Conventions. Rocksalt Ti₁₋ₓAlₓN has one metal sublattice, which is face-centred cubic, and one nitrogen sublattice, which stays full. A periodic cell holds M metal sites. The variable σᵢ is +1 if site i carries Al and −1 if it carries Ti. A figure is a set of k metal sites. Figures related by the symmetry of the parent lattice form a class f, with D_f figures per metal site. The correlation Π_f is the average of the product of the σ values over all M·D_f figures of the class in the cell. Angle brackets ⟨ ⟩ denote an average over random fillings.

PROBLEM 1. The error of a cell as a sum over figures

A filling of a cell can break the cubic symmetry of the parent lattice. Find combinations of the elastic constants Cᵢⱼ (Voigt notation) that can be expanded with one coefficient per class. Then express the difference between a cell and the random alloy of composition x.

Solution

A quarter turn of a filled cell about the z axis exchanges C11 and C22. The component C11 by itself can therefore depend on orientation, and figures related by rotation may enter it with different coefficients. Consider instead the averages

c11 = (C11 + C22 + C33)/3,
c44 = (C44 + C55 + C66)/3.

A cubic operation permutes the axes and may reverse some of them. In C11, C22 and C33 one axis index appears four times. In C44, C55 and C66 two axis indices appear twice each. All sign changes cancel, and the operation permutes the three terms of each sum. Both averages are thus unchanged when the filled cell is rotated or reflected, so figures of one class share one coefficient.

Let P be either average. The premise of everything below is a finite-range expansion whose coefficients p_f do not depend on the cell:

P(cell) = p₀ + Σ_f D_f p_f Π_f

In the random alloy the sites are filled independently, with probability x for Al. One site has the mean

⟨σ⟩ = x·(+1) + (1 − x)·(−1) = 2x − 1

For independent sites the mean of a product is the product of the means, so a figure of k_f sites has the mean (2x − 1)^k_f. Subtracting the two expansions removes p₀:

P(cell) − P(random) = Σ_f D_f p_f [Π_f − (2x − 1)^k_f]

Here P(random) is the average over random fillings. At x = 1/2 every target (2x − 1)^k_f is zero, and the error is Σ_f D_f p_f Π_f.

PROBLEM 2. The spread of independently filled cells

Each of the M metal sites is filled by its own fair draw, x = 1/2. All figures used in the expansion occupy distinct sets of sites in the periodic cell. Find the variance of Π_f and of P.

Solution

Take two figures F and G. In the product of their σ values, each site common to both contributes σ² = 1. What remains is a product over the sites that belong to exactly one of the two figures. At x = 1/2 its mean is zero as soon as one such site exists. So the mean of the product is 1 if F and G are the same set, and 0 if they differ.

The square of Π_f is a double sum over M·D_f figures, divided by (M·D_f)². The M·D_f diagonal terms survive:

⟨Π_f²⟩ = M D_f/(M D_f)² = 1/(M D_f)

The same rule makes the correlations of two different classes uncorrelated. The variance of P is then a plain sum:

Var P = Σ_f D_f² p_f²/(M D_f) = (1/M) Σ_f D_f p_f²

The root-mean-square error falls as 1/√M. The sum includes the single-site figure, with k = 1 and D = 1. Its term p₁²/M comes from the fluctuating number of Al atoms.

The premise of distinct sets matters. Suppose that periodicity makes g figures of a class fall on each occupied set. Then M·D_f/g different products remain, each with weight g, and

⟨Π_f²⟩ = g²·(M D_f/g)/(M D_f)² = g/(M D_f)

An example is a cube of 2×2×2 conventional cells. In units of half the lattice parameter its edge is 4, so the third-neighbour steps (2, 1, 1) and (−2, 1, 1) end on the same site. Third-neighbour pairs then have g = 2 and twice the variance.

PROBLEM 3. Exchanging Ti and Al

Compute P for a cell, exchange Ti and Al on all its metal sites, compute P again, and take the mean of the two values. Which part of the error remains at x = 1/2? When does this beat the mean over two independently filled cells?

Solution

The exchange turns every σ into −σ, so Π_f becomes (−1)^k_f Π_f. Figures with an odd number of sites cancel in the mean, and figures with an even number are unchanged:

error of the exchanged pair = Σ_(k even) D_f p_f Π_f

This holds for any filling, random or designed.

For independent filling, write E for the sum of D_f p_f² over even figures and O for the sum over odd figures. The exchanged pair has variance E/M. Two unrelated cells have a mean with variance (E + O)/(2M). The exchanged pair has the smaller variance when

E/M < (E + O)/(2M), that is, E < O

PROBLEM 4. Random cells with exactly half Al

Now place exactly M/2 Al atoms at random, with M even and at least 4, every such arrangement being equally likely. The even figures of the expansion are pairs. Find the mean error and the variance for an exchanged pair of cells. Use the sums over pair classes

A = Σ D_f p_f,  B = Σ D_f p_f²

Solution

By Problem 3 the single-site and three-site terms cancel, and pair terms remain. The fixed composition means σ₁ + σ₂ + … + σ_M = 0. This constraint ties the sites together, so the mean m₂ of a product over two different sites is not zero. Multiply the constraint by σ₁ and average:

1 + (M − 1) m₂ = 0, so m₂ = −1/(M − 1)

Multiply the constraint by σ₁σ₂σ₃ instead. Three terms reduce to pairs and M − 3 terms contain four different sites:

m₂ + m₂ + m₂ + (M − 3) m₄ = 0, so m₄ = 3/[(M − 1)(M − 3)]

Every pair correlation has the mean m₂. The mean error, or bias, is therefore

bias = −A/(M − 1)

For the variance, write the error as W/M, where W is the sum of Jᵢⱼσᵢσⱼ over all pairs of sites. Jᵢⱼ is the coefficient p_f of the class to which the pair belongs, and zero for pairs beyond the range. A site has 2D_f neighbours of class f. Summed over the partners of one site, J gives twice A, and J² gives twice B. Summed over all pairs, J gives MA and J² gives MB.

The square of W has three kinds of terms:

1. The same pair twice. The mean product is 1 and the total weight is MB.
2. Two pairs that share one site. The mean product is m₂ and the total weight is M(4A² − 2B).
3. Two pairs without a common site. The mean product is m₄. The weight is what is left of (MA)², namely M²A² − 4MA² + MB.

Divide by M² and subtract the squared bias:

Var = (1/M){B(1 − 2m₂ + m₄) + A²[4m₂ + (M − 4)m₄]} − A²m₂²

Insert m₂ and m₄. The factor of B in braces becomes M(M − 2)/[(M − 1)(M − 3)], and the factor of A² in braces becomes −M/[(M − 1)(M − 3)]. Collecting terms gives

Var = (M − 2)/[(M − 1)(M − 3)] · [B − 2A²/(M − 1)]

Two limits check the result. For M → ∞ at fixed A and B, the product M·Var tends to B, the even part of the formula in Problem 2. If instead all pairs in the cell have the same coefficient p, then A = (M − 1)p/2 and B = (M − 1)p²/2, and the variance is zero. That is as it must be, because W then depends on the sum of all σ alone, and this sum is fixed.

Averaging over many such cells reduces the variance but leaves the bias. The mean-square error of one exchanged pair is Var + bias².

PROBLEM 5. A special quasirandom structure with eight metal sites

A special quasirandom structure (SQS) is a periodic cell chosen so that selected correlations equal their random targets. Give a metal site the coordinates (n₁, n₂, n₃) in units of half the lattice parameter, with n₁ + n₂ + n₃ even. Its layer number along [113] is

L = (n₁ + n₂ + 3n₃)/2

Fill the layers in the repeating order

Al Al Al Ti Ti Al Ti Ti

Find the correlations of the first four pair classes and of the triangle of first neighbours, and from them the error of the cell.

Solution

The sum n₁ + n₂ + 3n₃ differs from n₁ + n₂ + n₃ by the even number 2n₃, so L is a whole number. One period holds eight metal sites, one per layer, and four of them are Al. The composition is x = 1/2.

Let c_s be the average of σ(L)σ(L + s) over the eight layers. Going once through the sequence, the products are

s = 1:  + + − + − − + −   so c₁ = 0,
s = 2:  + − − − + − − −   so c₂ = −1/2,
s = 3:  − − + + + + − −   so c₃ = 0,
s = 4:  − + − + − + − +   so c₄ = 0,

and c₀ = 1. Next, count how many layers each neighbour step crosses. A step and its reverse describe the same class of pairs and are counted once. For first neighbours, (1, −1, 0) crosses 0 layers. The steps (1, 1, 0), (1, 0, −1) and (0, 1, −1) cross 1 layer, and (1, 0, 1) and (0, 1, 1) cross 2. The other classes are counted in the same way from the steps of type (2, 0, 0), (2, 1, 1) and (2, 2, 0):

first neighbours, D = 6:   Π = (c₀ + 3c₁ + 2c₂)/6 = 0
second neighbours, D = 3:  Π = (2c₁ + c₃)/3 = 0
third neighbours, D = 12:  Π = (2c₀ + 2c₁ + 3c₂ + 4c₃ + c₄)/12 = 1/24
fourth neighbours, D = 6:  Π = (c₀ + 3c₂ + 2c₄)/6 = −1/12

For the triangles, use the tetrahedra of first neighbours. There are 2 per metal site, and each triangle is a face of one tetrahedron, so D = 2·4 = 8. The tetrahedron with corners (0, 0, 0), (1, 1, 0), (1, 0, 1) and (0, 1, 1) has its corners in layers 0, 1, 2 and 2. Two of its faces have their sites in three consecutive layers. The other two faces have two sites in the same layer. The inverted tetrahedron gives the same split.

When two sites share a layer, their product is 1. The third σ remains, and its average over the layers is zero. For three consecutive layers the eight products are

+ − + + + + + −

with the average 1/2. Half of the triangles are of this kind, so Π = 1/4.

Let p₃ and p₄ be the coefficients of third and fourth neighbours, and p_t that of the triangle. For an expansion that contains single sites, these four pair classes and this triangle, the error of the SQS is

12p₃/24 − 6p₄/12 + 8p_t/4 = p₃/2 − p₄/2 + 2p_t

The terms of single sites, first neighbours and second neighbours vanish because their correlations match the random targets. The design removes the matched terms and no others. The unmatched terms form a fixed error, which averaging over copies of the same cell does not reduce. By Problem 3, exchanging Ti and Al and taking the mean removes the triangle term as well:

error of the exchanged SQS pair = (p₃ − p₄)/2

PROBLEM 6. Elastic constants of rocksalt Ti₀.₅Al₀.₅N

Compare the eight-site SQS with random cells made of 3×3×3 conventional cells, which hold M = 108 metal sites. Take the following assumed coefficients, in GPa per figure. They define a model of the elastic constants, and all results below belong to this model.

class | D | c11 | c44
single site | 1 | −20 | 10
first neighbours | 6 | 3.0 | −2.0
second neighbours | 3 | −2.0 | 1.0
third neighbours | 12 | 0.6 | 0.3
fourth neighbours | 6 | 0.2 | −0.3
triangle | 8 | 0.5 | −0.4

Solution

First check the premise of distinct figures. The edge of the random cell is 6 in units of half the lattice parameter. Every component of a neighbour step lies between −2 and 2, so two different steps differ by at most 4 in each component. They cannot end on the same site of the periodic cell. Pairs are therefore distinct. So are triangles, because their sides are first-neighbour steps. The formulas of Problems 2 and 4 apply.

Step 1: independent filling. The standard deviation is the square root of (1/M) Σ D_f p_f², with all six classes in the sum. It is 2.09 GPa for c11 and 1.10 GPa for c44. The single-site term supplies 84.6 % of the variance of c11 and 77.0 % of that of c44. Most of the spread in this model is thus due to the fluctuating Al content.

For both constants the odd sum O exceeds the even sum E, so the criterion of Problem 3 favours the exchanged pair. Its standard deviation is 0.808 GPa for c11 and 0.515 GPa for c44. The mean of two unrelated cells would have 1.48 GPa and 0.775 GPa.

Step 2: exactly half Al, with exchange. The pair sums are A = 20.4 GPa for c11 and A = −7.20 GPa for c44. The values of B are 70.6 GPa² and 28.6 GPa². The formulas of Problem 4 give, in GPa:

quantity | c11 | c44
bias | −0.191 | 0.0673
standard deviation | 0.770 | 0.511
root-mean-square error | 0.793 | 0.515

Step 3: the SQS. The formulas of Problem 5 give, in GPa:

quantity | c11 | c44
error of the single SQS | 1.20 | −0.500
error of the exchanged SQS pair | 0.200 | 0.300

For c11 the single SQS has a larger error than the root-mean-square error of the exchanged random pair in Step 2. Its unmatched triangle term is responsible: without that term the error drops to the value in the last row. The exchanged SQS pair has a smaller error than the exchanged random pair for both constants, although each of its cells has 8 metal sites instead of 108.

Step 4: the random cell of equal accuracy. Set Var + bias² from Problem 4 equal to the squared error of the exchanged SQS pair and solve for M, treated as a continuous variable. The random cells then need M = 1760 metal sites for c11 and M = 318 for c44, again with exchange and with exactly half Al.

The plot below shows the root-mean-square error of the exchanged random pair against M, for exactly half Al and the coefficients of the table, with the errors of the exchanged SQS pair as horizontal lines. Each curve falls steeply at first and then ever more slowly, and it meets the line of its own constant at the cell size just found. For c11 the random error is the larger one and the SQS error the smaller one, so the crossing lies at a much larger cell than for c44.

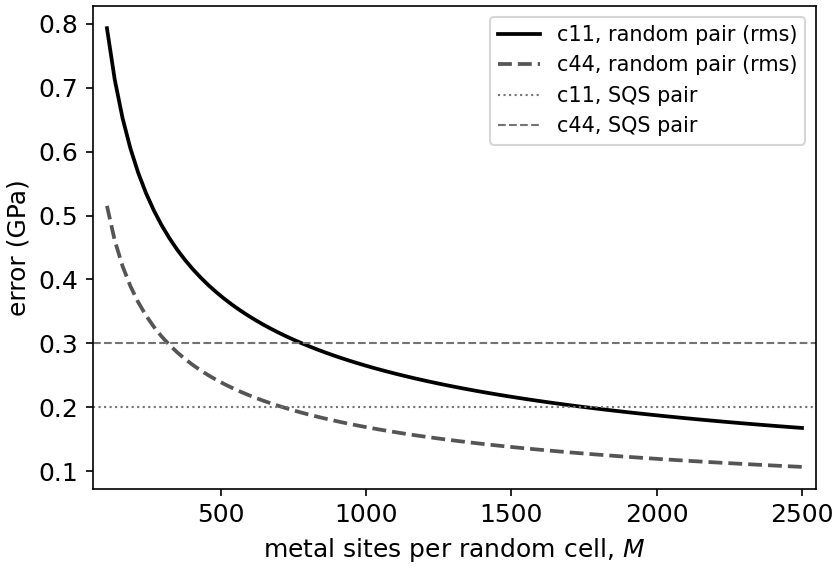

The two routes leave different errors. For the exchanged random cells with exactly half Al, all pair coefficients contribute, and the spread shrinks as cells are enlarged or averaged. For the SQS, the coefficients of the unmatched figures decide. In this model the difference p₃ − p₄ sets the error that remains after the exchange, and matching third and fourth neighbours too would remove it.